\section*{Debye mass as charge susceptibility, and the absence of a magnetic mass}

A static charge placed in a plasma of electrons and positrons is screened, while a static current keeps its long-range magnetic field. Both statements follow from the polarisation functions, which give the charge and the current that a potential induces in the medium. We calculate these functions, show that the electric one at long wavelength is the squared electron charge $e^2$ times the derivative of the net electron density (electrons minus positrons) with respect to the Fermi level, and show that the magnetic one vanishes in the same limit.

\subsection*{1. Conventions and premises}

We set $\hbar=c=k_B=1$ and use Heaviside--Lorentz units. The electron has charge $-e$, with $e^2=4\pi\alpha$, so that two charges $e$ a distance $r$ apart in vacuum have the energy $\alpha/r$. Mass, momentum, wave number and temperature are all energies, and an energy $M$ corresponds to the length $\hbar c/M$. The results hold under four premises.

\begin{enumerate}
\item The medium consists of Dirac electrons and positrons of mass $m>0$ in uniform equilibrium at temperature $T$. The electron chemical potential (Fermi level) $\mu$ includes the rest energy. Pairs are in equilibrium with photons, whose chemical potential is zero, so the positrons have chemical potential $-\mu$. A rigid uniform background cancels any net charge.
\item The particles respond as independent fermions to the total potential, that of the sources plus that of the induced charges and currents. This defines the one-loop polarisation, of order $e^2$.
\item The sources are weak, and the response is taken to first order in the potentials.
\item The sources are static. The frequency $\omega$ is set to zero first, and the wave number $k$ tends to zero afterwards. A limit $m\to0$ is taken last.
\end{enumerate}

With $E=\sqrt{p^2+m^2}$, and with a subscript for the sign of the charge, the occupation numbers and their sum are
\begin{equation}
f_\mp(E)=\frac{1}{e^{(E\mp\mu)/T}+1},\qquad F(E)=f_-(E)+f_+(E).
\end{equation}
A prime on $F$ means $d/dE$. Counting two spin states, the densities and the net electron density are
\begin{equation}\label{eq:n}
n_\mp=\frac{1}{\pi^2}\int_0^\infty dp\,p^2f_\mp,\qquad n=n_--n_+ .
\end{equation}

\subsection*{2. What a screening mass is}

Take a scalar potential $\phi$ and a vector potential $\mathbf A$ that vary as $e^{i\mathbf k\cdot\mathbf x}$, in the Coulomb gauge $\mathbf k\cdot\mathbf A=0$. By isotropy, $\phi$ induces no transverse current and $\mathbf A$ induces no charge. We define the two polarisation functions, including their signs, by
\begin{equation}\label{eq:def}
\delta\rho=-\Pi_{00}(0,k)\,\phi,\qquad \delta\mathbf j=-\Pi_T(0,k)\,\mathbf A ,
\end{equation}
where the first argument is $\omega=0$. Poisson's equation reads $k^2\phi=\rho_{\rm ext}+\delta\rho$, and Amp\`ere's law reads $k^2\mathbf A=\mathbf j_{\rm ext}+\delta\mathbf j$. Inserting \eqref{eq:def} gives
\begin{equation}\label{eq:prop}
\phi=\frac{\rho_{\rm ext}}{k^2+\Pi_{00}(0,k)},\qquad
\mathbf A=\frac{\mathbf j_{\rm ext}}{k^2+\Pi_T(0,k)} .
\end{equation}
A static field whose quanta have mass $M$ responds to its source with the factor $1/(k^2+M^2)$. We therefore define the Debye mass and the magnetic mass by
\begin{equation}
m_D^2=\lim_{k\to0}\Pi_{00}(0,k),\qquad m_M^2=\lim_{k\to0}\Pi_T(0,k).
\end{equation}

\subsection*{3. A uniform potential shifts the Fermi level}

A constant $\phi$ changes the energy of each electron by $-e\phi$ and that of each positron by $+e\phi$. In both occupation numbers this amounts to the replacement $\mu\to\mu+e\phi$. The induced charge density is then
\begin{equation}\label{eq:shift}
\delta\rho=-e\,[\,n(\mu+e\phi)-n(\mu)\,]=-e^2\,\frac{\partial n}{\partial\mu}\,\phi ,
\end{equation}
with the derivative taken at fixed $T$. The coefficient $e^2\,\partial n/\partial\mu$ is the charge susceptibility. It is a charge per volume per unit of potential, that is, a capacitance per unit volume.

To evaluate it, note that $\partial f_\mp/\partial\mu=\mp\,\partial f_\mp/\partial E$, so that $\partial(f_--f_+)/\partial\mu=-F'$. Write $p^2dp=pE\,dE$ and integrate by parts with $d(pE)/dE=(E^2+p^2)/p$. The boundary terms vanish, because $p=0$ at the lower end and $F$ decays exponentially at the upper end. Hence
\begin{equation}\label{eq:susc}
\frac{\partial n}{\partial\mu}=-\frac{1}{\pi^2}\int_0^\infty dp\,p^2F'
=\frac{1}{\pi^2}\int_0^\infty dp\,F\,\frac{E^2+p^2}{E}.
\end{equation}
The density contains the difference of the two occupations, but the susceptibility contains their sum. A positive potential attracts electrons and repels positrons, and both displacements add negative charge. The susceptibility is therefore positive at $T>0$ even when $n=0$.

Equation \eqref{eq:shift} describes a constant potential. To identify its coefficient with $m_D^2$ we must show that the response at finite $k$ tends to it, and so we now calculate that response.

\subsection*{4. The polarisation at finite wave number}

The one-particle Dirac Hamiltonian and its perturbation are
\begin{equation}
h=\hat{\boldsymbol\alpha}\cdot\mathbf p+\hat\beta m,\qquad
\delta h=-e\phi+e\,\hat{\boldsymbol\alpha}\cdot\mathbf A .
\end{equation}
The four $4\times4$ matrices $\hat\alpha_x,\hat\alpha_y,\hat\alpha_z,\hat\beta$ are traceless, anticommute with each other and square to one. Thus $h$ has two bands of energy $sE$, $s=\pm1$, with the projectors
\begin{equation}
\Lambda_s(\mathbf p)=\frac12\left(1+\frac{s\,h}{E}\right).
\end{equation}
Both bands are filled according to $f(\varepsilon)=1/(e^{(\varepsilon-\mu)/T}+1)$. A positron is an empty state of the lower band, so $f(E)=f_-$ and $f(-E)=1-f_+$.

In equilibrium the one-particle density matrix is the function $f$ of the perturbed Hamiltonian, and it commutes with that Hamiltonian. The first-order part of this statement, taken between eigenstates $a$ and $b$ of $h$, is
\begin{equation}
\delta f_{ab}=\frac{f(\varepsilon_a)-f(\varepsilon_b)}{\varepsilon_a-\varepsilon_b}\,\delta h_{ab},
\end{equation}
where the quotient becomes a derivative for equal energies. Choose $\mathbf k$ along $z$ and $\mathbf A$ along $x$. The perturbation connects $\mathbf p$ with $\mathbf p'=\mathbf p+\mathbf k$, of energy $\pm E'$. The charge and the current are the traces of $\delta f$ with $-e$ and $-e\hat\alpha_x$. Both are therefore given by one expression, with the vertex $\Gamma=1$ or $\Gamma=\hat\alpha_x$:
\begin{equation}\label{eq:R}
R_\Gamma=-\int\!\frac{d^3p}{(2\pi)^3}\sum_{s,s'}
{\rm tr}\!\left[\Lambda_s(\mathbf p)\Gamma\Lambda_{s'}(\mathbf p')\Gamma\right]
\frac{f(sE)-f(s'E')}{sE-s'E'} .
\end{equation}
Since $\phi$ and $\mathbf A$ enter $\delta h$ with opposite signs, $\delta\rho=-e^2R_1\phi$ and $\delta j_x=+e^2R_{\hat\alpha_x}A_x$. Comparison with \eqref{eq:def} gives
\begin{equation}
\Pi_{00}=e^2R_1,\qquad \Pi_T=-e^2R_{\hat\alpha_x}.
\end{equation}

\paragraph{Traces.} The trace of a product of two of the four matrices is $4$ if they are the same and zero otherwise. Multiplying $h$ on both sides by $\hat\alpha_x$ keeps its $p_x$ term and reverses the others. The trace in \eqref{eq:R} is thus $1+ss'X_\Gamma/(EE')$, with
\begin{equation}
X_1=E^2+\mathbf p\cdot\mathbf k,\qquad
X_{\hat\alpha_x}=2p_x^2-E^2-\mathbf p\cdot\mathbf k .
\end{equation}

\paragraph{Band sums.} The substitution $\mathbf p\to-\mathbf p-\mathbf k$, together with $s\leftrightarrow s'$, leaves the traces unchanged and turns the term with $f(s'E')$ into the term with $f(sE)$. We keep the latter and double it, reading the integral as a principal value. The sum over $s'$ is
\begin{equation}
\sum_{s'}\frac{1+ss'X_\Gamma/(EE')}{sE-s'E'}=\frac{2s\,(E^2+X_\Gamma)}{E\,(E^2-E'^2)} .
\end{equation}
The remaining sum is $\sum_s s f(sE)=F-1$. With $E'^2-E^2=k^2+2\,\mathbf p\cdot\mathbf k$ we obtain
\begin{equation}\label{eq:R2}
R_\Gamma=4\int\!\frac{d^3p}{(2\pi)^3}\,\frac{F-1}{E}\,
\frac{E^2+X_\Gamma}{k^2+2\,\mathbf p\cdot\mathbf k}.
\end{equation}

\paragraph{Vacuum part.} The term $-1$ in $F-1$ is independent of $T$ and $\mu$, and its integral diverges. We use a gauge-invariant regularisation and define $e$ as the charge seen at large distance in vacuum. This term is then the well-known one-loop vacuum polarisation, which is the same for both static functions:
\begin{equation}\label{eq:vac}
\Pi_{\rm vac}(k)=-\frac{2\alpha}{\pi}\,k^2\int_0^1dx\,x(1-x)
\ln\!\left[1+x(1-x)\frac{k^2}{m^2}\right].
\end{equation}
Expanding the logarithm shows that it is of order $k^4$ at small $k$. It contributes to neither mass.

\paragraph{Angular integrals.} The part with $F$ converges. Let $u$ be the cosine of the angle between $\mathbf p$ and $\mathbf k$, and put $a=k/2p$, so that the denominator is $2pk(u+a)$. Averaging over the azimuth replaces $2p_x^2$ by $p^2(1-u^2)$. Polynomial division gives
\begin{equation}
\frac{u}{u+a}=1-\frac{a}{u+a},\qquad
\frac{1-u^2}{u+a}=a-u+\frac{1-a^2}{u+a},
\end{equation}
which leaves a single principal-value integral,
\begin{equation}
L={\rm P}\!\int_{-1}^{1}\frac{du}{u+a}=\ln\left|\frac{2p+k}{2p-k}\right| .
\end{equation}
Collecting the terms of \eqref{eq:R2}, with the measure $p^2dp\,du/4\pi^2$, we find
\begin{equation}\label{eq:P00}
\Pi_{00}(0,k)=\Pi_{\rm vac}+\frac{e^2}{\pi^2}\int_0^\infty dp\,\frac{p^2F}{E}
\left[1+\frac{4E^2-k^2}{4pk}\,L\right],
\end{equation}
\begin{equation}\label{eq:PT}
\Pi_T(0,k)=\Pi_{\rm vac}+\frac{e^2}{2\pi^2}\int_0^\infty dp\,\frac{p^2F}{E}
\left[1-\frac{4p^2+k^2}{4pk}\,L\right].
\end{equation}

\subsection*{5. The long-wavelength limit}

Split each integral at $p=k$. In the lower part put $p=ky$. Then $L$ is a function of $y$ with an integrable logarithmic singularity at $y=1/2$, and $E$ tends to $m$. Counting powers of $k$ shows that this part is of order $k$ in \eqref{eq:P00} and of order $k^3$ in \eqref{eq:PT}.

In the upper part we use the convergent series
\begin{equation}
L=\frac kp+\frac{k^3}{12p^3}+\dots
\end{equation}
The bracket in \eqref{eq:P00} tends to $1+E^2/p^2$. In the bracket of \eqref{eq:PT} the terms of order $k^0$ cancel, and the leading term is $-k^2/4p^2-k^2/12p^2=-k^2/3p^2$. For $p>k$ each bracket is bounded by a constant times its leading term, so the dominated convergence theorem allows the limit to be taken under the integral.

The electric integral becomes the last integral of \eqref{eq:susc}. This proves the first result:
\begin{equation}\label{eq:mD}
\boxed{\,m_D^2=\frac{e^2}{\pi^2}\int_0^\infty dp\,F\,\frac{E^2+p^2}{E}
=e^2\,\frac{\partial n}{\partial\mu}\,}
\end{equation}
The magnetic integral gives the second:
\begin{equation}\label{eq:chi}
\lim_{k\to0}\frac{\Pi_T(0,k)}{k^2}=-\chi,\qquad
\chi=\frac{e^2}{6\pi^2}\int_0^\infty dp\,\frac FE,\qquad
\boxed{\,m_M^2=0\,}
\end{equation}
At small $k$, equation \eqref{eq:prop} now reads $\mathbf A=\mathbf j_{\rm ext}/[(1-\chi)k^2]$. For $\chi<1$ this is the vacuum law with a relative permeability $1/(1-\chi)$. The medium changes the strength of a static magnetic field and leaves its range infinite.

\subsection*{6. Why the magnetic mass cancels}

The cancellation can be traced to gauge invariance. A constant $\mathbf A$ is a pure gauge, and it replaces $\mathbf p$ by $\mathbf p+e\mathbf A$ in the band energies. This relabels the states without changing the number that is occupied at any energy. The current is $-e$ times the group velocity summed over the occupied states. With the positron momenta reversed, the two species together carry
\begin{equation}
j_x=-2e\int\!\frac{d^3p}{(2\pi)^3}
\left[F\,\frac{\partial E}{\partial p_x}\right]_{\mathbf p+e\mathbf A}.
\end{equation}
Expand to first order in $A_x$, using $\partial E/\partial p_x=p_x/E$ and $\partial^2E/\partial p_x^2=1/E-p_x^2/E^3$, and replace $p_x^2$ by its angular average $p^2/3$. The result is $j_x=-(D+P)A_x$, with
\begin{equation}\label{eq:DP}
D=\frac{e^2}{\pi^2}\int_0^\infty dp\,F\left(\frac{p^2}{E}-\frac{p^4}{3E^3}\right),\qquad
P=\frac{e^2}{\pi^2}\int_0^\infty dp\,F'\,\frac{p^4}{3E^2}.
\end{equation}
The positive, diamagnetic term $D$ comes from the change of velocity at fixed occupation. The negative, paramagnetic term $P$ comes from the change of occupation as equilibrium is restored. Their integrands add up to a total derivative:
\begin{equation}
D+P=\frac{e^2}{\pi^2}\int_0^\infty dp\,\frac{d}{dp}\left(\frac{p^3F}{3E}\right)=0 .
\end{equation}
This agrees with \eqref{eq:chi}. A constant $\phi$ moves the bands relative to the Fermi level and changes the charge, whereas a constant $\mathbf A$ shifts an integration variable and induces no current.

\subsection*{7. Three limits of the Debye mass}

\paragraph{Massless particles.} For $m\to0$ we have $E=p$, and \eqref{eq:mD} becomes $m_D^2=2e^2J/\pi^2$ with $J(\mu)=\int_0^\infty pF\,dp$. Since $\partial^2F/\partial\mu^2=F''$, integration by parts gives
\begin{equation}
\frac{d^2J}{d\mu^2}=\int_0^\infty p\,F''\,dp=F(0)=1 .
\end{equation}
The function $J$ is even in $\mu$. The standard integral $\int_0^\infty x\,dx/(e^x+1)=\pi^2/12$ fixes $J(0)=\pi^2T^2/6$. Therefore $J=\pi^2T^2/6+\mu^2/2$ and
\begin{equation}\label{eq:massless}
m_D^2=e^2\left(\frac{T^2}{3}+\frac{\mu^2}{\pi^2}\right).
\end{equation}

\paragraph{Degenerate electrons.} At $T=0$ and $\mu=E_F>m$ there are no positrons, and the electrons fill the sphere of radius $p_F=\sqrt{E_F^2-m^2}$. Then $n=p_F^3/3\pi^2$ and $dp_F/d\mu=E_F/p_F$, so that
\begin{equation}
m_D^2=\frac{e^2p_FE_F}{\pi^2}=\frac{4\alpha}{\pi}\,p_FE_F .
\end{equation}
This is $e^2$ times the density of states at the Fermi level, the Thomas--Fermi form of screening.

\paragraph{Classical particles.} Each occupation number obeys $-\partial f_\mp/\partial E=f_\mp(1-f_\mp)/T$. In the limit $f_\mp\ll1$ the Pauli factors $1-f_\mp$ tend to one, and \eqref{eq:n} and \eqref{eq:susc} give
\begin{equation}\label{eq:class}
m_D^2=\frac{e^2\,(n_-+n_+)}{T}.
\end{equation}
Each species contributes $e^2/T$ times its own density. Because the Pauli factors are smaller than one, \eqref{eq:class} is an upper bound on $m_D^2$ at any degeneracy.

Where does each of the three limits hold? The figure compares them with the full result \eqref{eq:mD} for $m_D$ as the Fermi level rises at the fixed temperature $T=m/10=51.1$ keV. The classical formula is accurate while $\mu$ lies a few $T$ or more below $m$ and is too large beyond, the degenerate formula takes over a few $T$ above $m$, and the massless formula is approached only gradually as $\mu$ grows further.

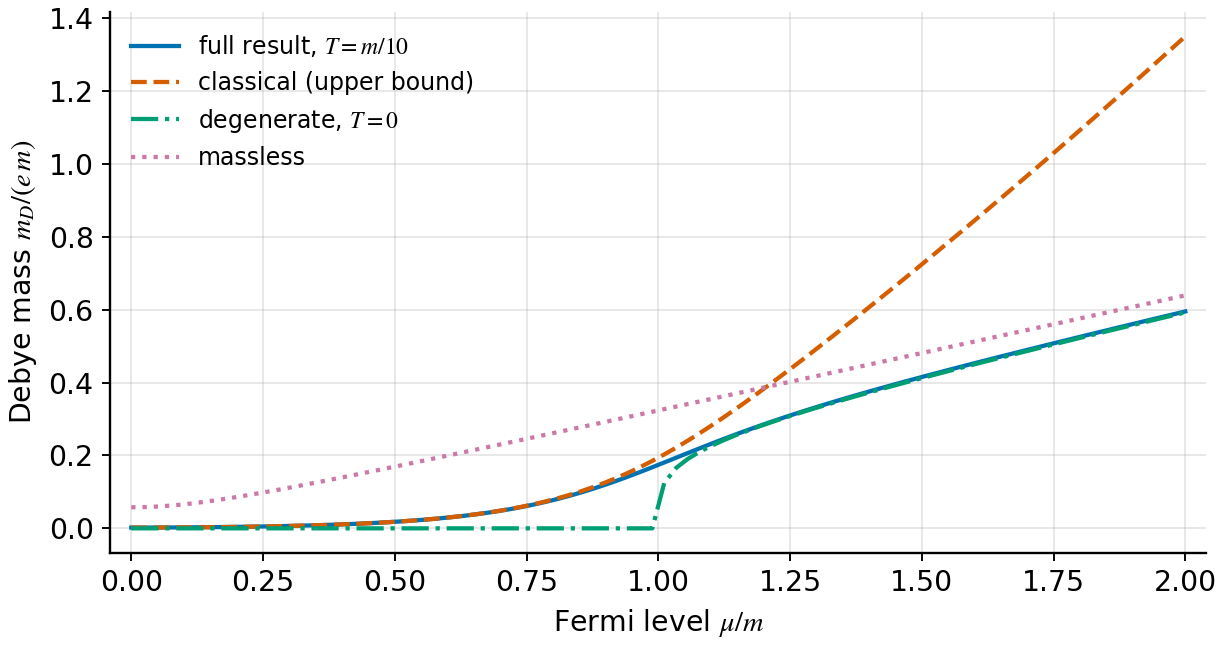

In SI units, with elementary charge $q$, the screening length $\lambda_D=\hbar c/m_D$ obeys $\lambda_D^{-2}=(q^2/\varepsilon_0)\,\partial n/\partial\mu$. Its classical limit is the Debye length $\lambda_D=\sqrt{\varepsilon_0k_BT/[q^2(n_-+n_+)]}$.

\subsection*{8. The screened potential}

Place a point charge $e$ at the origin, so that $\rho_{\rm ext}=e$ for every $\mathbf k$. By \eqref{eq:def} and \eqref{eq:prop}, the induced charge has the Fourier transform $-e\,\Pi_{00}/(k^2+\Pi_{00})$. Its value at $k\to0$ is the total induced charge, which is $-e$ whenever $m_D>0$. The screening is thus complete.

To obtain the potential in closed form we add a fifth premise, the local-response approximation: $\Pi_{00}(0,k)$ is replaced by $m_D^2$ in \eqref{eq:prop}. This is the same as applying \eqref{eq:shift} point by point. The energy of a second charge $e$ at distance $r$ is then
\begin{equation}
V(r)=\int\!\frac{d^3k}{(2\pi)^3}\,\frac{e^2\,e^{i\mathbf k\cdot\mathbf r}}{k^2+m_D^2}
=\frac{e^2}{4\pi^2r}\,{\rm Im}\int_{-\infty}^{\infty}\frac{k\,e^{ikr}\,dk}{k^2+m_D^2}.
\end{equation}
Close the contour in the upper half plane. The pole at $k=im_D$ has residue $\frac12e^{-m_Dr}$, so the last integral equals $i\pi e^{-m_Dr}$ and
\begin{equation}\label{eq:V}
V(r)=\frac{\alpha}{r}\,e^{-m_Dr}.
\end{equation}

\subsection*{9. Illustration: a neutral pair plasma}

Take $T=5$ MeV and equal numbers of electrons and positrons, so that $\mu=0$ and no background is needed. The constants are $e^2=0.0917$ and $m=0.511$ MeV, which gives $m/T=0.102$.

The massless formula \eqref{eq:massless} gives $m_D=eT/\sqrt3=0.8742$ MeV. Numerical integration of \eqref{eq:mD} with the electron mass retained gives
\begin{equation}
m_D=0.8735\ {\rm MeV},\qquad \lambda_D=226\ {\rm fm}.
\end{equation}
By \eqref{eq:n}, a cube of side $\lambda_D$ holds on average 68.4 electrons and positrons together. The classical formula \eqref{eq:class}, evaluated with these densities, gives 1.10 times the value of $m_D^2$. The excess arises from omitting the Pauli factors.

The fifth premise can be checked at the wave number $k=m_D$ that sets the scale of the screening cloud. There \eqref{eq:P00}, including \eqref{eq:vac}, gives $\Pi_{00}=0.9948\,m_D^2$, within one per cent of its limit. By \eqref{eq:V}, two charges $e$ a distance $\lambda_D$ apart have the energy 2.34 keV, compared with 6.37 keV in vacuum.

In the magnetic channel the two terms of \eqref{eq:DP} are $D=0.254$ MeV$^2$ and $P=-0.254$ MeV$^2$, and they cancel. Equation \eqref{eq:chi} gives $\chi=0.00441$, and the full expression \eqref{eq:PT} at $k=m_D$ gives $\Pi_T/k^2=-0.00441$. The plasma therefore screens a static charge over 226 fm, while a static magnetic field of long wavelength penetrates it with a relative permeability of 1.0044.